RESONANT POLARONS IN A DOT: NOTES IN THE MARGIN

The statement. One electron in a quantum dot has two orbital levels with real wave functions, |s⟩ at energy 0 and |p⟩ at energy Δ. All LO phonons have the same energy ħω. Electron and phonons are coupled by

H = Δ|p⟩⟨p| + ħω Σ_q b_q†b_q + Σ_q (V_q e^{iq·r} b_q + V_q* e^{−iq·r} b_q†).

The basis kept is |p,0⟩ (no phonon) and all |s,1_q⟩ (one phonon). The temperature is zero. Then two mixed states appear at

E± = (Δ + ħω)/2 ± √((Δ − ħω)²/4 + v²), v² = Σ_q |V_q ⟨s|e^{iq·r}|p⟩|²,

and each decays at the rate Γ± = P± γ. Here P± is its one-phonon weight and γ is the rate at which the population of a free LO phonon decays. At Δ = ħω both rates are γ/2. Each note below takes up one phrase of this statement.

[1] "two mixed states": where did the other modes go?

Problem. There are N phonon modes, so the basis has N + 1 states. Show that N − 1 of them keep the energy ħω and that the remaining two form a 2×2 problem.

Solution. The coupling changes the phonon number by one. Its diagonal electron parts, such as ⟨s|e^{iq·r}|s⟩, lead from |s,1_q⟩ to |s,0⟩ or to two-phonon states, which lie outside the basis. What remains is

g_q = ⟨s,1_q|H|p,0⟩ = V_q* ⟨s|e^{−iq·r}|p⟩.

For real wave functions ⟨s|e^{−iq·r}|p⟩ is the complex conjugate of ⟨s|e^{iq·r}|p⟩, so Σ_q |g_q|² = v² whichever sign stands in the exponent. Define the normalised bright state

|B⟩ = (1/v) Σ_q g_q |s,1_q⟩.

Then H|p,0⟩ = Δ|p,0⟩ + v|B⟩ within the basis. Take any one-phonon state |D⟩ = Σ_q d_q |s,1_q⟩ orthogonal to |B⟩. Its coupling to the p level is

⟨p,0|H|D⟩ = Σ_q g_q* d_q = v⟨B|D⟩ = 0.

There are N − 1 independent states of this kind. They are dark and stay at ħω. The pair |p,0⟩, |B⟩ has the matrix

( Δ  v )
( v  ħω ).

With energies ħω_q the phonon term turns |B⟩ into (1/v) Σ_q ħω_q g_q |s,1_q⟩. This is a multiple of |B⟩ if and only if ω_q is the same for all modes with g_q ≠ 0. Otherwise the bright state leaks into the dark ones.

[2] "its one-phonon weight": which branch has how much?

Problem. Find P± for arbitrary detuning δ = Δ − ħω, and its form when the coupling is weak.

Solution. The secular equation is (E − Δ)(E − ħω) = v². With the gap R = E₊ − E₋ = √(δ² + 4v²), its roots satisfy

E± − Δ = (−δ ± R)/2, E± − ħω = (δ ± R)/2.

The first row of the matrix gives (E − Δ)c_p = v c_B, so

P = |c_B|² = (E − Δ)² / [(E − Δ)² + v²].

Replace v² by (E − Δ)(E − ħω) and cancel one factor E − Δ:

P± = (E± − Δ)/(2E± − Δ − ħω) = ½ (1 ∓ δ/R).

The two weights add up to 1. For Δ > ħω the upper branch is mainly electron and the lower one mainly phonon. For Δ < ħω the roles are exchanged. At δ = 0 both weights are ½ for any v > 0.

The same weight is a slope: differentiating E± at fixed Δ and v gives ∂E±/∂(ħω) = P±. Note [4] uses this.

For δ > 0 and v → 0, R = δ + 2v²/δ to second order in v, hence P₊ → v²/δ². The electron-like branch therefore keeps a phonon part that falls with the square of the detuning. Through this part it can decay although Δ ≠ ħω.

[3] "the rate of a free LO phonon": why may a superposition of modes use it?

Problem. An LO phonon decays by cubic anharmonicity into two phonons of lower branches,

H_a = Σ_q Σ_pairs (A_{q,k} c_k† c_{q−k}† b_q + h.c.),

where the inner sum counts each pair {k, q−k} once and branch labels are suppressed. Find the decay rate of a polaron branch by Fermi's golden rule, with H_a as a weak perturbation and a continuous spectrum of pair energies.

Solution. Write the branch as c_p|p,0⟩ + c_B|B⟩. Acting on |p,0⟩, every term of H_a gives zero, because each has to annihilate a phonon that is absent. The electron part of the polaron thus has no decay channel of its own. From the phonon part one finds

⟨s; k, q−k|H_a|±⟩ = c_B (g_q/v) A_{q,k}.

The total wave vector q, reduced to the first Brillouin zone, labels the final state. Two different modes in |B⟩ therefore never reach the same final state, and their contributions add as squares, without cross terms. With ε_k the energy of a final phonon and

γ_q(E) = (2π/ħ) Σ_pairs |A_{q,k}|² δ(E − ε_k − ε_{q−k}),

the rate becomes

Γ± = P± Σ_q (|g_q|²/v²) γ_q(E±).

Two details are hidden in the short form Γ± = P± γ. First, the rates of the single modes are averaged with the weights |g_q|²/v², which add up to 1. Second, they are taken at the polaron energy E±, since this is the energy the two final phonons carry away. A free LO phonon decays at γ_q(ħω). The short form follows if γ_q(E) has one value γ for all coupled modes and at the energies ħω, E₊ and E₋. This is the premise from here on. Where no pair has the energy E±, the formula gives Γ± = 0 for that branch.

Under the premise Γ₊ + Γ₋ = γ: the mixing shares out one phonon decay rate between two states.

[4] "γ/2 at resonance": how large may γ be?

Problem. Treat the decay of |B⟩ as a constant loss in its amplitude equation. Recover Γ± = P± γ to first order in γ, and solve the resonant case for any γ.

Solution. Population is the square of an amplitude, so a population rate γ is an amplitude rate γ/2:

iħ dc_p/dt = Δ c_p + v c_B,
iħ dc_B/dt = v c_p + (ħω − iħγ/2) c_B.

The loss replaces ħω by ħω − iħγ/2. By the slope found in note [2], the first-order change of the energy is

E± → E± − iħγP±/2.

An amplitude exp(−iEt/ħ) has a population that decays at −2 Im E/ħ, which here is P± γ. The golden rule and the amplitude equations agree.

At Δ = ħω the quadratic equation gives, without expansion,

E = ħω − iħγ/4 ± √(v² − (ħγ/4)²).

Case 4v > ħγ. The root is real. Both branches decay at γ/2 to all orders in γ, and the loss merely reduces their distance from 2v to 2√(v² − (ħγ/4)²).

Case 4v < ħγ. The root is imaginary. Both solutions have the real energy ħω, and there is no doublet. Their rates are

γ/2 ± (2/ħ)√((ħγ/4)² − v²).

For v → 0 the slow rate tends to 4v²/(ħ²γ), which decreases as γ grows. The phrase "γ/2 at resonance" therefore carries the condition 4v > ħγ.

[5] "v² = Σ_q": the sum done for one dot

Problem. Take the Fröhlich coupling of an isotropic polar continuum with volume Ω,

|V_q|² = e²ħω κ/(2ε₀Ωq²), κ = 1/ε_∞ − 1/ε_s,

with ε_∞ and ε_s the high-frequency and static dielectric constants. Let the electron sit in an isotropic harmonic potential, with ψ_s ∝ exp(−r²/2ℓ²) and ψ_p ∝ z exp(−r²/2ℓ²). Find v.

Solution. The matrix element factorises. The x and y directions give exp(−q_x²ℓ²/4) and exp(−q_y²ℓ²/4). The z direction gives i(q_zℓ/√2) exp(−q_z²ℓ²/4). Hence

|⟨s|e^{iq·r}|p⟩|² = ½ q_z²ℓ² exp(−q²ℓ²/2).

With q_z = q cos θ the factor q² cancels the 1/q² of the coupling, so small q causes no divergence. Replacing the sum by Ω∫d³q/(2π)³ leaves

v² = [e²ħωκℓ²/(4ε₀(2π)³)] ∫d³q cos²θ exp(−q²ℓ²/2).

The average of cos²θ over directions is 1/3, so the integral equals (2π)^{3/2}/(3ℓ³). The volume has dropped out, and

v² = ħω · [e²κ/(4πε₀ℓ)] / (6√(2π)).

The isotropic dot also has levels p_x and p_y at the energy Δ. The overlap of the bright states of p_x and p_z is proportional to ∫d³q q_x q_z exp(−q²ℓ²/2)/q², which vanishes because the integrand is odd in q_x. The same holds for the other pairs. Each p level thus has its own bright state, and the 2×2 problem of p_z stands even when all three levels are kept.

[6] "at resonance": is that where the gap is smallest?

Problem. Vary the size ℓ of the dot in note [5]. Express v at resonance by the Fröhlich constant α = e²κ/(4πε₀) · √(m/(2ħω)) / ħ, where m is the electron mass in the dot and ω in the root is the angular frequency (so √(m/(2ħω)) has its usual meaning). Then decide whether the gap R is smallest at Δ = ħω.

Solution. The level distance of the oscillator is Δ = ħ²/(mℓ²). Resonance fixes the size ℓ₀ = √(ħ/(mω)). Inserting it in v² gives

v₀ = ħω √a, a = α/(6√π).

Away from resonance v changes too. Since v² ∝ 1/ℓ and Δ ∝ 1/ℓ², v² grows as √Δ. With y = Δ/ħω,

(R/ħω)² = (y − 1)² + 4a√y.

The derivative with respect to y is 2(y − 1) + 2a/√y, which equals 2a > 0 at y = 1. A slightly larger dot, with Δ just below ħω, therefore has a smaller gap than the resonant one. Stationary gaps obey 1 − y = a/√y. Equal weights mark the resonance; the smallest gap does not.

[7] The statement applied: a CdSe dot in ZnSe

Problem. Model the dot by note [5] with one set of LO modes for dot and barrier. Find the resonant size, the doublet and the lifetimes, then compare dots with ℓ = 4 nm, 5 nm and 6 nm.

Data. Compiled values for wurtzite CdSe at 300 K are ε_s = 9.5 and ε_∞ = 6.1 (Rakita 2019). The model takes them as its isotropic, temperature-independent constants. The LO energy ħω = 25 meV, the electron mass m = 0.12 mₑ and the free LO lifetime 1/γ = 5 ps are assumed. All results below are those of the model.

Solution. The dielectric factor is κ = 0.0587. The resonant size is ℓ₀ = 5.04 nm, and the Fröhlich constant is α = 0.474. Notes [5] and [6] both give

v₀ = 5.28 meV.

The doublet lies at E₋ = 19.7 meV and E₊ = 30.3 meV above the s level, with a gap of 10.6 meV.

The loss energy is ħγ = 0.132 meV, so 4v₀ > ħγ holds and note [4] puts both branches at γ/2. Each lives for 10.0 ps, twice the free LO lifetime.

For the three sizes, with Δ and v recomputed each time:

ℓ = 4 nm
Δ = 39.7 meV, v = 5.93 meV
upper branch: 41.8 meV, phonon weight 0.111, lifetime 45.1 ps
lower branch: 22.9 meV, phonon weight 0.889, lifetime 5.62 ps

ℓ = 5 nm
Δ = 25.4 meV, v = 5.30 meV
upper branch: 30.5 meV, phonon weight 0.481, lifetime 10.4 ps
lower branch: 19.9 meV, phonon weight 0.519, lifetime 9.64 ps

ℓ = 6 nm
Δ = 17.6 meV, v = 4.84 meV
upper branch: 27.4 meV, phonon weight 0.803, lifetime 6.23 ps
lower branch: 15.2 meV, phonon weight 0.197, lifetime 25.3 ps

The long-lived branch changes sides. In the smallest dot it is the upper one, in the largest dot the lower one; in both cases it is the branch with the larger electron part. The complex energies of note [4], solved without expansion in γ, reproduce all six rates to within one part in a thousand.

The plot below shows the lifetimes 1/Γ± of both branches against the dot size ℓ, with the CdSe dielectric constants, ħω = 25 meV, m = 0.12 mₑ and 1/γ = 5 ps held fixed. The curves cross at ℓ₀, where both branches live for 10.0 ps. Away from the crossing one lifetime rises steeply, while the other falls towards that of the free LO phonon.

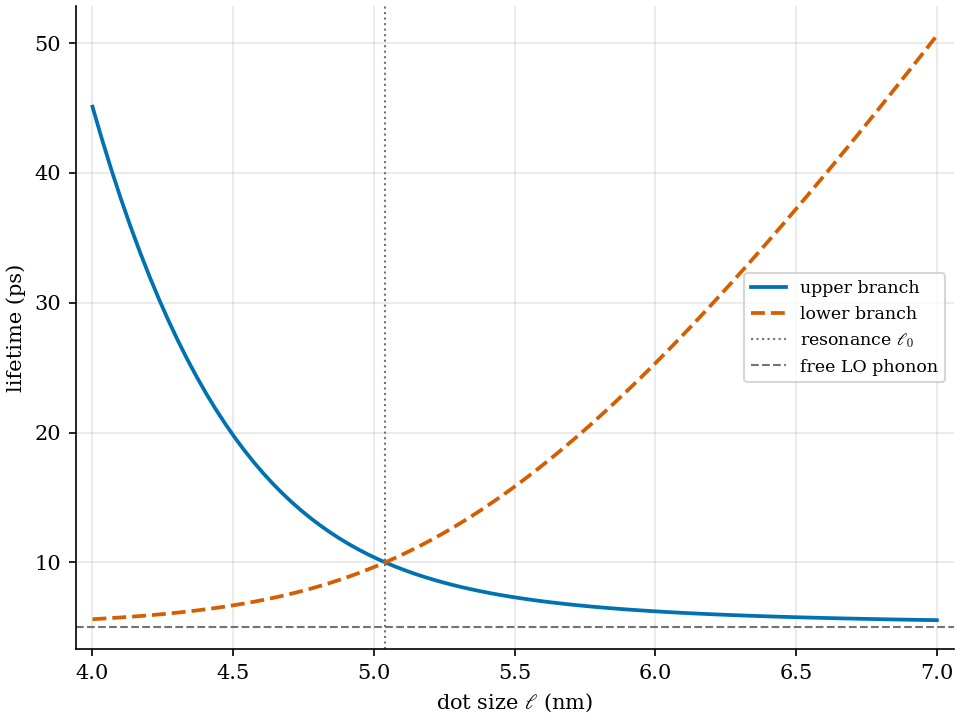

The smallest gap of the model is 10.5 meV. It is reached at ℓ = 5.16 nm, a larger dot than the resonant one, as note [6] requires.

The dielectric constants of the barrier can be tried in place of those of the dot. For zinc-blende ZnSe the compiled values are ε_s = 9.1 (Palmer 2008) and ε_∞ = 5.9 (Rakita 2019). With all other parameters kept, v ∝ √κ, and v₀ rises by 0.79 percent. In this model the choice between the two dielectric pairs thus shifts the doublet by less than one part in fifty of v₀, and the resonant lifetimes stay at 2/γ.